# Stiffness-free size of a gas-filled interface void

Hydrogen released at a hydrophobic silicon bond can collect in a void and lift one wafer off the other. Under the premises below, $N$ gas molecules at temperature $T$ open a circular void in vacuum to the radius

$$a_*=\sqrt{\frac{3Nk_BT}{2\pi W}},$$

where $W$ is the bond energy. The bending stiffness of the lifted plate does not appear. The derivation minimises a free energy, first over the void's volume and then over its radius.

## Premises and conventions

1. **Geometry.** The void is a circle of radius $a$. Above it lies a flat plate of uniform thickness $h$; below it lies a rigid body. The bonded region holds the plate at $r=a$ with zero deflection and zero slope (a clamped edge).
2. **Plate.** The plate is linear elastic, free of in-plane stress, and thin: $a\gg h$. Its central deflection $w_0$ satisfies $w_0\ll h$, so bending is kept and stretching is left out. Its bending stiffness is $D$, first taken as isotropic.
3. **Gas.** The void holds a fixed number $N$ of ideal-gas molecules at a fixed, uniform temperature $T$. The volume $V$ is that under the deflected plate; the closed interface has no volume.
4. **Surroundings.** The outer face of the plate is in vacuum, so the gas pressure $p$ is the whole load.
5. **Bond.** $W$ is the work per unit *interface area* needed to separate the bond. It counts both new faces together. The front opens when the energy released per unit area exceeds $W$, and it is in equilibrium when the two are equal.

## Step 1: shape and volume of the lifted plate

Deflection $w(r)$ is positive away from the void. The plate equation for a uniform pressure is

$$D\,\nabla^2\nabla^2 w=p,\qquad \nabla^2=\frac1r\frac{d}{dr}\,r\frac{d}{dr}.$$

Integrate twice. There is no point force at the centre, so the logarithmic term vanishes, and

$$\nabla^2w=\frac{pr^2}{4D}+c_1 .$$

Multiply by $r$ and integrate again. Regularity at $r=0$ removes the next constant:

$$\frac{dw}{dr}=\frac{pr^3}{16D}+\frac{c_1r}{2}.$$

Zero slope at $r=a$ gives $c_1=-pa^2/(8D)$. A last integration with $w(a)=0$ gives

$$w(r)=\frac{p\,(a^2-r^2)^2}{64D},\qquad w_0=\frac{pa^4}{64D}.$$

The volume under the plate is

$$V=\int_0^a 2\pi r\,w\,dr=\frac{\pi p\,a^6}{192D}=\frac{\pi a^2w_0}{3}.$$

It is convenient to write this as $V=Cp$, with the compliance

$$C(a)=\frac{\pi a^6}{192D}.$$

## Step 2: elastic energy

Let the volume grow slowly from zero at fixed $a$. The work done on the plate is stored as bending energy:

$$U(V,a)=\int_0^V\frac{V'}{C}\,dV'=\frac{V^2}{2C}=\frac{96\,D\,V^2}{\pi a^6}.$$

The bending energy confirms this directly. For a clamped circular plate the Gaussian-curvature term integrates to zero, which leaves

$$\frac D2\int_0^a(\nabla^2w)^2\,2\pi r\,dr=\frac{\pi p^2a^6}{384D}=\frac{pV}{2}.$$

## Step 3: total free energy

At fixed $N$ and $T$, the volume-dependent part of the Helmholtz free energy of an ideal gas is $-Nk_BT\ln V$, since its derivative must give $-p=-Nk_BT/V$. Opening the void costs $W$ per unit area. The vacuum outside takes up no work. With a fixed reference volume $V_r$,

$$F(V,a)=\frac{96DV^2}{\pi a^6}-Nk_BT\ln\frac{V}{V_r}+\pi a^2W,$$

up to a constant.

## Step 4: equilibrium of gas and plate

At a given radius the plate moves until $F$ is stationary in $V$:

$$\frac{\partial F}{\partial V}=\frac{V}{C}-\frac{Nk_BT}{V}=0 .$$

The first term is the pressure the plate needs, and the second is the pressure the gas supplies. Hence

$$V^2=CNk_BT,\qquad V=a^3\sqrt{\frac{\pi Nk_BT}{192D}} .$$

The second derivative, $1/C+Nk_BT/V^2$, is positive, so this is a minimum. Substitution into the elastic energy gives

$$U=\frac{V^2}{2C}=\frac{Nk_BT}{2}.$$

The stored bending energy is therefore independent of both $a$ and $D$. A stiffer plate bends less, but the gas is then at a higher pressure, and the two changes cancel in $U$.

## Step 5: equilibrium of the bond front

Insert the equilibrium volume. Since $V\propto a^3D^{-1/2}$, the logarithm splits into a part with $a$ and a part with $D$. With a fixed reference length $a_r$,

$$F(a)=F_r-3Nk_BT\ln\frac{a}{a_r}+\pi a^2W .$$

All dependence on $D$ sits in $F_r$, which does not depend on $a$. Differentiate:

$$\frac{dF}{da}=-\frac{3Nk_BT}{a}+2\pi aW .$$

Setting this to zero gives $a^2=3Nk_BT/(2\pi W)$, the stated result. The second derivative, $3Nk_BT/a^2+2\pi W$, is positive at every radius, so the stationary point is a minimum.

The factor 3 is the exponent in $V\propto a^3$, which is half the exponent in $C\propto a^6$.

## The same result from the energy release rate

The energy release rate $G$ is the elastic energy freed per unit of newly opened area at fixed volume:

$$G=-\frac{1}{2\pi a}\left(\frac{\partial U}{\partial a}\right)_V=\frac{288DV^2}{\pi^2a^8}=\frac{p^2a^4}{128D}.$$

The last form uses $V=Cp$. The gas law $pV=Nk_BT$ gives

$$p^2=\frac{192\,D\,Nk_BT}{\pi a^6},$$

and therefore

$$G=\frac{3Nk_BT}{2\pi a^2}.$$

Here the cancellation is visible factor by factor: $p^2$ is proportional to $D$, and $G$ divides it by $D$. Equating $G$ and $W$ returns $a_*$.

Because $G$ falls as $a$ grows, a void with $a<a_*$ has $G>W$ and opens, then stops at $a_*$. A void with $a>a_*$ has $G<W$. It shrinks if the front can close reversibly and keeps its radius if it cannot.

## What still depends on stiffness

Equilibrium pressure and height follow from $G=W$:

$$p_*=\frac{\sqrt{128DW}}{a_*^2},\qquad w_{0*}=a_*^2\sqrt{\frac{W}{32D}} .$$

For a given material, $D\propto h^3$. Doubling $h$ at fixed $N$, $T$ and $W$ thus multiplies the pressure by $2\sqrt2$, divides the height by $2\sqrt2$, and leaves the radius unchanged.

The premises $a_*\gg h$ and $w_{0*}\ll h$ become limits on the amount of gas:

$$\frac{2\pi Wh^2}{3k_BT}\ll N\ll\frac{8\pi h\sqrt{2DW}}{3k_BT}.$$

Stiffness is absent from the radius but present in the upper limit.

**Two flexible plates.** If the lower body is also a thin plate, clamped at the same edge and with vacuum outside, the two volumes add at equal pressure. Then $1/D$ is replaced by $1/D_1+1/D_2$. The compliance remains proportional to $a^6$, so $a_*$ is unchanged.

**Pressure outside.** Let the outer face carry a pressure $p_0$. The plate now responds to $q=p-p_0$, so $V=Cq$ and the front condition is $q=\sqrt{128DW}/a^2$. The gas law becomes

$$Nk_BT=(p_0+q)\,Cq=\frac{2\pi Wa^2}{3}\left(1+\frac{p_0a^2}{\sqrt{128DW}}\right).$$

For $p_0>0$ the equilibrium radius is smaller than $a_*$ and depends on $D$. The cancellation therefore needs the vacuum of premise 4.

## Use in measurement

The opened area is proportional to the amount of gas:

$$\pi a_*^2=\frac{3k_BT}{2W}\,N .$$

Each molecule accounts for an area $3k_BT/(2W)$. For separate voids at the same $T$ and $W$, each meeting the premises, the summed area gives the total number of trapped molecules.

If $N$ is known instead, the radius gives the bond energy:

$$W=\frac{3Nk_BT}{2\pi a_*^2},\qquad \frac{dW}{W}=\frac{dN}{N}+\frac{dT}{T}-2\,\frac{da_*}{a_*}.$$

The temperature in these formulas is the one at which the front came to rest. Suppose the void cools in vacuum with $N$ and $W$ unchanged and the front cannot close. Then $G\propto T$ drops below $W$, and the radius reached during the anneal is preserved.

## Bending stiffness of a (001) silicon plate

Silicon is cubic, so the isotropic $D$ needs a replacement before pressure and height can be computed. Take $x$ and $y$ along the cube axes in the plate. Zero stress normal to the plate gives $\varepsilon_z=-(C_{12}/C_{11})(\varepsilon_x+\varepsilon_y)$. Eliminating $\varepsilon_z$ leaves the bending stiffnesses

$$D_{11}=\frac{h^3}{12}\left(C_{11}-\frac{C_{12}^2}{C_{11}}\right),\quad D_{12}=\frac{h^3}{12}\left(C_{12}-\frac{C_{12}^2}{C_{11}}\right),\quad D_{66}=\frac{h^3}{12}\,C_{44}.$$

The plate equation becomes

$$D_{11}\left(\frac{\partial^4w}{\partial x^4}+\frac{\partial^4w}{\partial y^4}\right)+2(D_{12}+2D_{66})\frac{\partial^4w}{\partial x^2\partial y^2}=p .$$

Try $w=w_0(1-r^2/a^2)^2$, which meets the clamped conditions. Its fourth derivatives are $24w_0/a^4$ for each pure term and $8w_0/a^4$ for the mixed term. The equation is satisfied with

$$p=\frac{64\,D\,w_0}{a^4},\qquad D=\frac{3D_{11}+D_{12}+2D_{66}}{4}.$$

Thus $V$, $U$ and $F$ keep their forms with this $D$. For a front held circular, as in premise 1, the energy balance equates $W$ to the release rate averaged around the front, and $a_*$ is the same.

## Numerical illustration: hydrogen during a vacuum anneal

Consider a (001) silicon plate bonded to a rigid support and annealed in vacuum at 400 °C, so $T$ = 673.15 K. The model assumes:

- trapped hydrogen: $N$ = 10¹⁴ molecules of H₂;
- bond energy at the anneal temperature: $W$ = 0.5 J/m²;
- plate thickness: $h$ = 50 µm.

The elastic constants are compiled values (Oses 2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Their temperature is not stated; the model assumes that they apply at the anneal temperature. They enter the pressure and height but not the radius.

First, the thermal energy of the gas is $Nk_BT$ = 9.29 × 10⁻⁷ J. The radius follows as

$$a_*=\sqrt{\frac{3Nk_BT}{2\pi W}},$$

which gives **$a_*$ = 0.942 mm**. The remaining quantities are:

| Quantity | Formula | Value |
|---|---|---|
| Bending stiffness | $D=(3D_{11}+D_{12}+2D_{66})/4$ | 0.00162 N m |
| Gas pressure | $p_*=\sqrt{128DW}/a_*^2$ | 0.363 MPa |
| Central height | $w_{0*}=a_*^2\sqrt{W/(32D)}$ | 2.76 µm |
| Opened area per molecule | $3k_BT/(2W)$ | 0.0279 nm² |
| Radius over thickness | $a_*/h$ | 18.8 |
| Height over thickness | $w_{0*}/h$ | 0.0552 |

The radius is more than ten times the thickness, and the height is less than a tenth of it. These ratios are in the order required by premise 2. The void size is a result of the model, set by the assumed $N$ and $W$ at the given temperature.

Does a thicker plate change the radius at which the void is in equilibrium? The free energy $F$, with gas and plate in equilibrium at each radius, is plotted for three thicknesses $h$ at fixed $N$ = 10¹⁴, $W$ = 0.5 J/m² and 400 °C, with the elastic constants above and the reference volume $V_r$ = 1 mm³. A thicker plate raises the whole curve, but every minimum stays at $a_*$ = 0.942 mm.

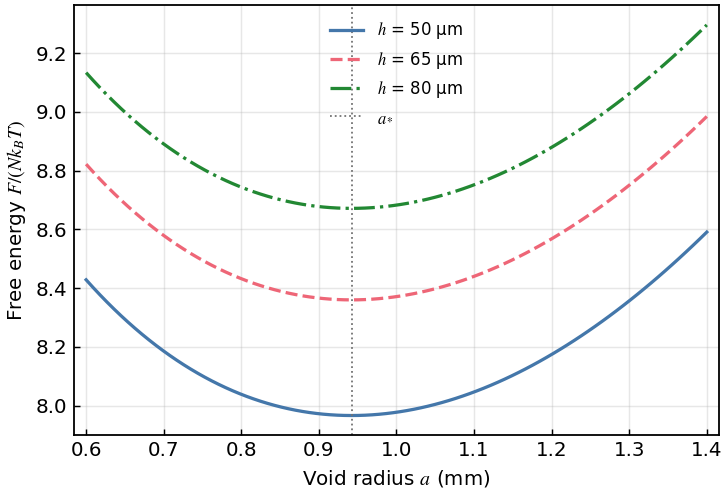

